\section{Spin waves from the Holstein--Primakoff mapping and the Bloch law}

\subsection{Conventions and premises}

Spin operators are dimensionless, so that $[S^z,S^\pm]=\pm S^\pm$ and $[S^+,S^-]=2S^z$, with $S^\pm=S^x\pm iS^y$. The spin quantum number $S$ is a positive integer or half-integer. Boson operators obey $[a,a^\dagger]=1$, and the number operator is $\hat n=a^\dagger a$ with eigenstates $|n\rangle$, $n=0,1,2,\dots$

The magnet consists of $N$ equal spins on a body-centred cubic lattice with cubic lattice constant $a_0$ and periodic boundary conditions. Its Hamiltonian is
\begin{equation}
H=-J\sum_{\langle ij\rangle}\mathbf S_i\cdot\mathbf S_j-b\sum_i S_i^z ,\qquad J>0,\quad b>0 ,
\end{equation}
where each nearest-neighbour bond $\langle ij\rangle$ is counted once. The energy $b$ represents a weak field that selects the direction of magnetisation. It is sent to zero after the limit $N\to\infty$. The volume per spin is $v=a_0^3/2$, and each spin has $z=8$ neighbours.

\subsection{One spin as one boson}

The mapping is
\begin{equation}
S^+=\sqrt{2S-\hat n}\;a,\qquad S^-=a^\dagger\sqrt{2S-\hat n},\qquad S^z=S-\hat n ,
\end{equation}
on the physical space spanned by $|0\rangle,\dots,|2S\rangle$. The standard relations $a|n\rangle=\sqrt n\,|n-1\rangle$ and $a^\dagger|n\rangle=\sqrt{n+1}\,|n+1\rangle$ give
\begin{align}
S^+|n\rangle&=\sqrt{n(2S-n+1)}\;|n-1\rangle,\\
S^-|n\rangle&=\sqrt{(n+1)(2S-n)}\;|n+1\rangle .
\end{align}
The first expression vanishes at $n=0$ and the second at $n=2S$. The physical space is therefore mapped into itself, and its dimension is $2S+1$. On this space all roots have non-negative arguments, so $S^-$ is the adjoint of $S^+$.

The commutator follows by applying the two operators in both orders:
\begin{align}
[S^+,S^-]|n\rangle&=\bigl[(n+1)(2S-n)-n(2S-n+1)\bigr]|n\rangle\nonumber\\
&=(2S-2n)|n\rangle=2S^z|n\rangle .
\end{align}
Since $S^+$ lowers $n$ by one, it raises $S^z$ by one, which is the statement $[S^z,S^+]=S^+$. The adjoint relation gives $[S^z,S^-]=-S^-$. The total spin is fixed by
\begin{align}
\mathbf S^2|n\rangle&=\Bigl\{(S-n)^2+\tfrac12\bigl[(n+1)(2S-n)+n(2S-n+1)\bigr]\Bigr\}|n\rangle\nonumber\\
&=\bigl\{S^2-2Sn+n^2+2Sn+S-n^2\bigr\}|n\rangle=S(S+1)|n\rangle .
\end{align}
Hence the mapping realises spin $S$ exactly on $n\le 2S$. The state $|n\rangle$ is the spin state with $S^z=S-n$, and the boson number counts the units by which the spin is lowered from full alignment.

\subsection{The Hamiltonian in boson form}

Give each site its own boson $a_i$, with $n_i$ now denoting the operator $a_i^\dagger a_i$, and define $r_i=\sqrt{1-n_i/(2S)}$. For a bond with $i\ne j$,
\begin{equation}
\mathbf S_i\cdot\mathbf S_j=S_i^zS_j^z+\tfrac12\left(S_i^-S_j^++S_i^+S_j^-\right).
\end{equation}
Insertion of the mapping gives, without approximation on the physical space,
\begin{align}
\mathbf S_i\cdot\mathbf S_j={}&S^2-S(n_i+n_j)+n_in_j\nonumber\\
&+S\left(a_i^\dagger r_ir_ja_j+a_j^\dagger r_jr_ia_i\right).
\end{align}

Between states whose occupations stay fixed while $S$ grows, $r_i=1+O(1/S)$. The terms of order $S$ are therefore obtained by setting $r_i=1$, and the product $n_in_j$ is of order $S^0$. Keeping the constant and the terms linear in $S$ yields
\begin{equation}
H_2=E_0+JS\sum_{\langle ij\rangle}\left(n_i+n_j-a_i^\dagger a_j-a_j^\dagger a_i\right)+b\sum_i n_i ,
\end{equation}
with $E_0=-\tfrac12JzNS^2-bNS$, because there are $zN/2$ bonds. The field term is carried over exactly.

To diagonalise $H_2$, introduce
\begin{equation}
a_i=\frac1{\sqrt N}\sum_{\mathbf k}e^{i\mathbf k\cdot\mathbf r_i}a_{\mathbf k},\qquad
\gamma_{\mathbf k}=\frac1z\sum_{\boldsymbol\delta}e^{i\mathbf k\cdot\boldsymbol\delta},
\end{equation}
where $\mathbf k$ runs over the $N$ allowed vectors of the first Brillouin zone and $\boldsymbol\delta$ over the vectors to the neighbours. This transformation is unitary, so the $a_{\mathbf k}$ are again independent bosons. Each site belongs to $z$ bonds, and each bond supplies both ordered pairs of its ends. Thus
\begin{align}
\sum_{\langle ij\rangle}(n_i+n_j)&=z\sum_i n_i=z\sum_{\mathbf k}a_{\mathbf k}^\dagger a_{\mathbf k},\\
\sum_{\langle ij\rangle}(a_i^\dagger a_j+a_j^\dagger a_i)&=\sum_{i,\boldsymbol\delta}a_i^\dagger a_{i+\boldsymbol\delta}
=z\sum_{\mathbf k}\gamma_{\mathbf k}a_{\mathbf k}^\dagger a_{\mathbf k}.
\end{align}
The result is
\begin{equation}
H_2=E_0+\sum_{\mathbf k}(\varepsilon_{\mathbf k}+b)\,a_{\mathbf k}^\dagger a_{\mathbf k},\qquad
\varepsilon_{\mathbf k}=JSz(1-\gamma_{\mathbf k}).
\end{equation}

\subsection{The energy of one magnon is exact}

The dispersion was found from the leading order in $S$, but for a single boson it holds for every $S$. If one boson is present in the whole lattice, $n_in_j$ gives zero for $i\ne j$. In the transfer term, $a_j$ first removes the boson, both factors $r_i$ and $r_j$ then act on empty sites and equal one, and $a_i^\dagger$ restores the boson at $i$. The full Hamiltonian and $H_2$ thus agree on this subspace. The plane wave $a_{\mathbf k}^\dagger|0\rangle$ is an eigenstate of $H$ with excitation energy $\varepsilon_{\mathbf k}+b$.

The vacuum is the ground state of the full spin Hamiltonian. For two spins $S$ with total spin $L$,
\begin{equation}
\mathbf S_i\cdot\mathbf S_j=\tfrac12\left[L(L+1)-2S(S+1)\right]\le S^2 ,
\end{equation}
with equality at $L=2S$. The fully aligned state attains this bound on every bond and also has the largest $S^z$ on every site. It therefore minimises each term of $H$.

\subsection{Long waves on the body-centred cubic lattice}

The neighbour vectors are $\boldsymbol\delta=(a_0/2)(\pm1,\pm1,\pm1)$, with all eight sign choices. The sum over signs factorises:
\begin{equation}
\gamma_{\mathbf k}=\cos\frac{k_xa_0}{2}\cos\frac{k_ya_0}{2}\cos\frac{k_za_0}{2}.
\end{equation}
Expansion of the cosines to second order gives $1-\gamma_{\mathbf k}=k^2a_0^2/8+O(k^4)$, and hence
\begin{equation}
\varepsilon_{\mathbf k}=Dk^2+O(k^4),\qquad D=JSa_0^2 .
\end{equation}
The constant $D$ is the spin-wave stiffness.

A lower bound on the whole zone will be needed. The value $\gamma_{\mathbf k}=1$ requires $\mathbf k=(2\pi/a_0)(h_1,h_2,h_3)$ with integers $h_i$ whose sum is even. These are the reciprocal lattice vectors, and $\mathbf k=0$ is the one among them that lies in the closed first zone. The ratio $\varepsilon_{\mathbf k}/(Dk^2)$ is therefore positive on this zone, and it is continuous there when given its limit 1 at $\mathbf k=0$. A continuous positive function on a closed bounded set has a positive minimum $\lambda$, so
\begin{equation}
\varepsilon_{\mathbf k}\ge\lambda Dk^2,\qquad 0<\lambda\le1 .
\end{equation}

\subsection{Thermal occupation and magnetisation}

The thermal premise is now that the statistical sum is taken with $H_2$ and that every boson number $0,1,2,\dots$ is admitted. Interactions between bosons and the restriction $n_i\le2S$ are dropped. The modes are then independent. With $x=(\varepsilon_{\mathbf k}+b)/(k_BT)$, the geometric series gives
\begin{equation}
\langle a_{\mathbf k}^\dagger a_{\mathbf k}\rangle
=-\frac{d}{dx}\ln\sum_{n=0}^{\infty}e^{-nx}
=\frac{d}{dx}\ln(1-e^{-x})=\frac1{e^x-1}.
\end{equation}
No chemical potential appears, because the statistical sum runs freely over the total boson number.

Let $M$ be the magnitude of the magnetisation, which is proportional to $\sum_i\langle S_i^z\rangle$, and let $M_0$ be its value at $T=0$. The reduction $\Delta M=M_0-M(T)$ is positive. Since $S_i^z=S-n_i$,
\begin{equation}
\frac{\Delta M}{M_0}=\frac1{NS}\sum_{\mathbf k}\langle a_{\mathbf k}^\dagger a_{\mathbf k}\rangle .
\end{equation}
For $b>0$ the summand is a bounded continuous function of $\mathbf k$. As $N\to\infty$ the sum becomes an integral with $Nv/(2\pi)^3$ allowed vectors per unit volume of $\mathbf k$ space. When $b$ then decreases to zero, the integrand increases at each $\mathbf k\neq0$, so monotone convergence permits the limit inside the integral:
\begin{equation}
\frac{\Delta M}{M_0}=\frac vS\int_{\rm BZ}\frac{d^3k}{(2\pi)^3}\,\frac1{e^{\varepsilon_{\mathbf k}/k_BT}-1}.
\end{equation}
The integral is finite: near the origin the integrand is at most $k_BT/(\lambda Dk^2)$, while the volume element contributes $k^2\,dk$.

\subsection{The Bloch law}

Set $\mathbf k=\mathbf q\sqrt{k_BT/D}$. The volume element supplies a factor $(k_BT/D)^{3/2}$, and the zone in the variable $\mathbf q$ expands to all space as $T\to0$. At fixed $\mathbf q$ the exponent $\varepsilon_{\mathbf k}/k_BT$ tends to $q^2$. The lower bound on $\varepsilon_{\mathbf k}$ gives, for every $T$,
\begin{equation}
\frac1{e^{\varepsilon_{\mathbf k}/k_BT}-1}\le\frac1{e^{\lambda q^2}-1},
\end{equation}
and the right-hand side is integrable in three dimensions. By dominated convergence the leading behaviour is
\begin{equation}
\frac{\Delta M}{M_0}\simeq\frac vS\left(\frac{k_BT}{D}\right)^{3/2}\frac1{(2\pi)^3}\int\frac{d^3q}{e^{q^2}-1}.
\end{equation}
Expand the integrand in powers of $e^{-q^2}$. All terms are positive, so sum and integral may be exchanged:
\begin{equation}
\int\frac{d^3q}{e^{q^2}-1}=\sum_{m=1}^{\infty}\int d^3q\,e^{-mq^2}
=\sum_{m=1}^{\infty}\left(\frac{\pi}{m}\right)^{3/2}=\pi^{3/2}\zeta\!\left(\tfrac32\right).
\end{equation}
Because $\pi^{3/2}/(2\pi)^3=(4\pi)^{-3/2}$, the Bloch law follows:
\begin{equation}
\boxed{\;\frac{\Delta M}{M_0}=\frac{\zeta(3/2)\,v}{S}\left(\frac{k_BT}{4\pi D}\right)^{3/2}\;}
\end{equation}
as the leading term for $T\to0$ at zero field. The power $3/2$ comes from the quadratic dispersion together with the three-dimensional volume element.

\subsection{The first correction from the lattice}

The cosine dispersion also fixes the next term within $H_2$. Let $\mathbf u=\mathbf k/k$. Expansion to fourth order gives
\begin{equation}
\varepsilon_{\mathbf k}=Dk^2-Da_0^2k^4w(\mathbf u)+O(k^6),
\end{equation}
\begin{equation}
w(\mathbf u)=\frac1{48}\sum_iu_i^4+\frac18\sum_{i<j}u_i^2u_j^2 .
\end{equation}
On the unit sphere a Cartesian component is uniformly distributed between $-1$ and 1, so $\overline{u_i^4}=1/5$. The average of $(\sum_iu_i^2)^2=1$ then reads $3/5+6\,\overline{u_x^2u_y^2}=1$, which gives $\overline{u_x^2u_y^2}=1/15$. Therefore
\begin{equation}
\overline w=\frac1{48}\cdot\frac35+\frac18\cdot\frac15=\frac3{80}.
\end{equation}

Define $t=k_BTa_0^2/D$. In the scaled variable the exponent is $q^2-t\,w\,q^4+O(t^2q^6)$. With $g(x)=1/(e^x-1)$, the first-order change of the integrand is
\begin{equation}
-t\,w\,q^4\,(-1)\left[-g'(q^2)\right]\;=\;t\,w\,q^4\sum_{m=1}^{\infty}m\,e^{-mq^2}.
\end{equation}
To justify integration term by term, note that the exponent differs from $q^2$ by at most $Ctq^4$ with a constant $C$, since the fourth derivatives of $\gamma_{\mathbf k}$ are bounded. The mean value theorem then bounds the change of $g$, divided by $t$, by $Cq^4|g'(\lambda q^2)|$. This bound is finite at $q=0$ after the singularity of $g'$ is cancelled by $q^4$, and it decays exponentially at large $q$. Dominated convergence applies again. Extending the leading integral beyond the zone changes it by an amount that vanishes faster than any power of $t$.

The Gaussian integral $\int d^3q\,q^4e^{-mq^2}=(\pi/m)^{3/2}\,15/(4m^2)$ now gives
\begin{equation}
\overline w\sum_{m=1}^{\infty}m\left(\frac{\pi}{m}\right)^{3/2}\frac{15}{4m^2}
=\frac9{64}\,\pi^{3/2}\zeta\!\left(\tfrac52\right).
\end{equation}
Hence, within $H_2$,
\begin{equation}
\frac{\Delta M}{M_0}=\frac vS\left(\frac{k_BT}{4\pi D}\right)^{3/2}
\left[\zeta\!\left(\tfrac32\right)+\frac9{64}\,\zeta\!\left(\tfrac52\right)t+o(t)\right].
\end{equation}
The correction is positive because the cosine dispersion lies below $Dk^2$ at this order, which raises the thermal occupation.

\subsection{Numerical illustration: a model of body-centred cubic iron}

The compiled spin moment of body-centred cubic iron is $2.13\,\mu_B$ per atom (Ekholm, 2018). With an assumed $g$ factor of $2$, this moment corresponds to $1.06$ units of spin per atom. The nearest integer or half-integer is $1$, which is the assumed spin $S$ of the model. The model further has an assumed stiffness $D=280$ meV\,\AA$^2$ and an assumed lattice constant $a_0=2.9$ \AA. The temperature is $300$ K.

The volume per spin is $v=a_0^3/2=12.2$ \AA$^3$, and the exchange constant implied by $D=JSa_0^2$ is $J=33.3$ meV. The thermal energy is $k_BT=25.9$ meV, so that
\begin{equation}
\frac{k_BT}{4\pi D}=0.00735\ \text{\AA}^{-2}.
\end{equation}
The Bloch law gives
\begin{equation}
\frac{\Delta M}{M_0}=2.01\,\% .
\end{equation}
For the lattice correction, $t=0.776$, and the second term in the bracket is $5.61\,\%$ of the first. The two terms together give a reduction of $2.12\,\%$. These values belong to the model with the stated spin, stiffness and lattice constant, treated with the quadratic boson Hamiltonian.

The low-temperature expansion of the zone integral, which gives the Bloch law and then its first lattice correction, is compared with the full integral of $H_2$ in the figure, at zero field and with $S=1$, $D=280$ meV\,\AA$^2$ and $a_0=2.9$ \AA\ held fixed. The three curves merge at low temperature. On warming, the full integral rises above the Bloch law, and the first correction accounts for only part of the difference.

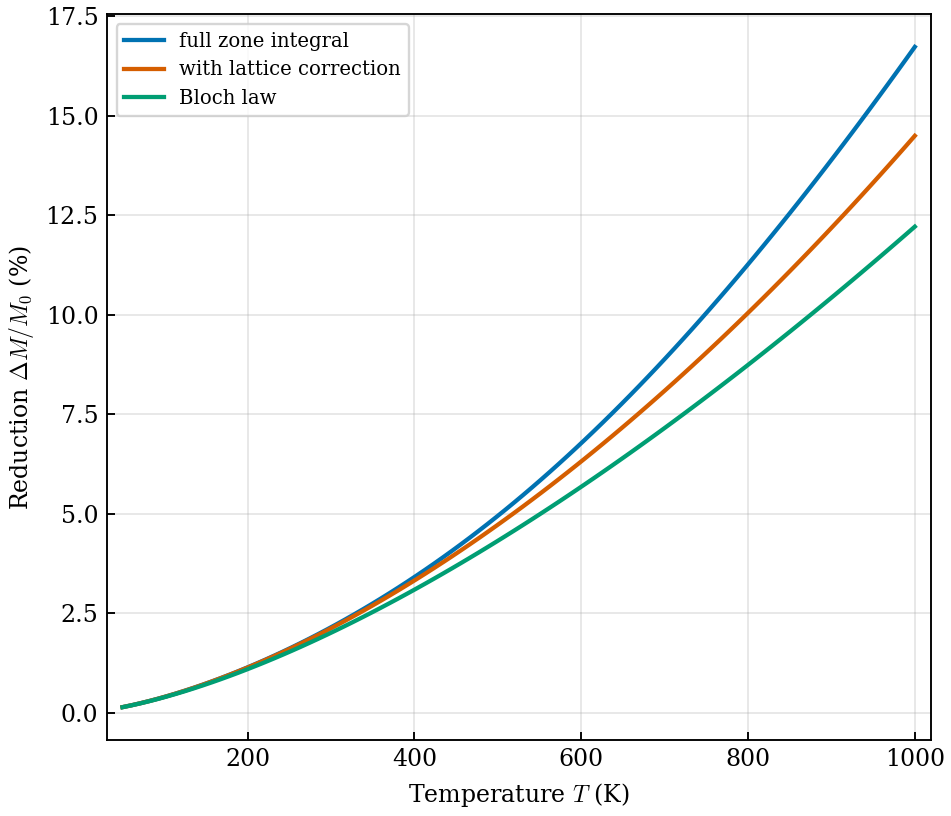

